Dipole-active modes of bidentate formate on Cu(110): counting by site symmetry

Premises
• Rigid metal, one adsorbate of N atoms, harmonic motion.
• The field at the adsorbate is uniform and along the surface normal z, so it couples to μz alone, taken linear in the displacements.
• "Active" means that the site group G allows ∂μz/∂Q ≠ 0. All 3N modes count, including hindered translations and rotations.

General statement
n = (1/|G|) Σ_R χ(R), with χ the character of the 3N displacements.

Why:
1. D(R) is the orthogonal matrix by which R acts on the mass-weighted displacements. P = (1/|G|) Σ_R D(R) projects onto the totally symmetric ones, so their number is tr P = n.
2. Every R of a surface site group leaves z unchanged. The gradient p of μz therefore obeys Pp = p.
3. The force matrix commutes with D(R), so modes can be sorted by symmetry. A mode e of any other species has Pe = 0, hence p·e = p·Pe = 0.

Model: the two O atoms alone
Axes: x along O–O, y in the surface across it. O1 sits at +x, O2 at −x. G = C2v; B1 is even under σ(xz), B2 under σ(yz).

An atom left in place adds 3 to χ(E), −1 to χ(C2) and +1 to χ(σ). A moved atom adds 0.

              E    C2   σ(xz)   σ(yz)
χ, two O      6    0    2       0
χ, formate    12   −2   4       2

Two O: n = (6 + 0 + 2 + 0)/4 = 2, and in full 2A1 + A2 + 2B1 + B2.

Energy allowed by C2v:
V = ½kx(x1² + x2²) + ½ky(y1² + y2²) + ½kz(z1² + z2²) + ½k(x1 − x2)² + g(x1z1 − x2z2)

With s = (x1 − x2)/√2 and Z = (z1 + z2)/√2, the A1 block is
[kx + 2k, g; g, kz].

Let Δ = kx + 2k − kz and S = √(Δ² + 4g²). Then
λ± = (kx + 2k + kz ± S)/2.

The B1 block has the same form with k = 0. The two y modes have λ = ky. Wavenumber: √(λ/m)/(2πc), with c the speed of light.

Give each O the same effective charge q: μz = q(z1 + z2) = √2 qZ. The shares of Σ(∂μz/∂Q)² are
f± = (1 ∓ Δ/S)/2 for A1, and 0 for the rest.

Numbers
m = 16 amu. Assumed: kx = 100, ky = 60, kz = 150, k = 200, g = 80 N/m.

Mode       cm⁻¹       Share
A1, upper  741        0.0453
A1, lower  375        0.955
B1, upper  471        0
B1, lower  209        0
A2 and B2  252       0

Two modes carry dipole, the most that n = 2 allows. These values belong to the model, not to formate.

Allowed is not the same as nonzero: for g = 0 and Δ > 0, f+ = 0. The upper mode is then dark, although its symmetry is A1.

The plot below shows f+ against g for three values of k, with kx = 100 N/m and kz = 150 N/m held fixed. Each curve starts from zero at g = 0 and rises with g; at a given nonzero g, the share is larger for smaller k.

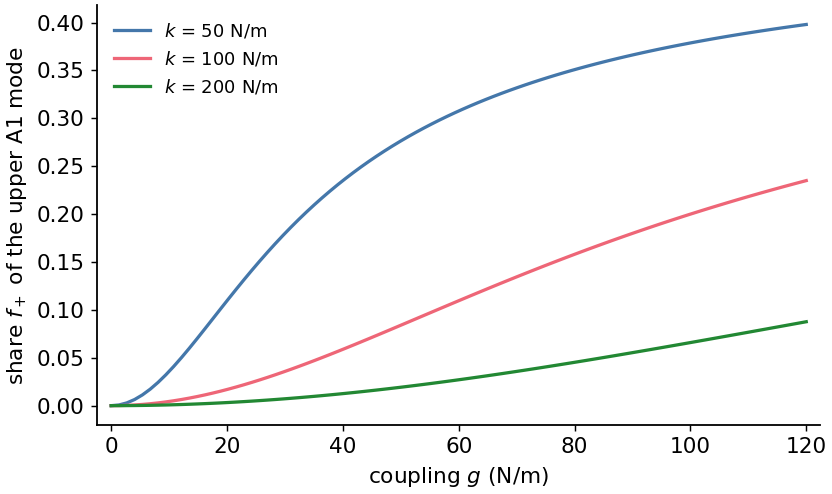

Back to formate
C and H lie on the C2 axis. Each adds one A1 displacement, its own z:
n = 2 + 1 + 1 = 4.
The characters agree: (12 − 2 + 4 + 2)/4 = 4. In full: 4A1 + A2 + 4B1 + 3B2.

Tilting lowers G to Cs and raises n:
• about the O–O axis, σ(yz) survives: n = (12 + 2)/2 = 7 (A1 and B2 merge);
• within the molecular plane, σ(xz) survives: n = (12 + 4)/2 = 8 (A1 and B1 merge).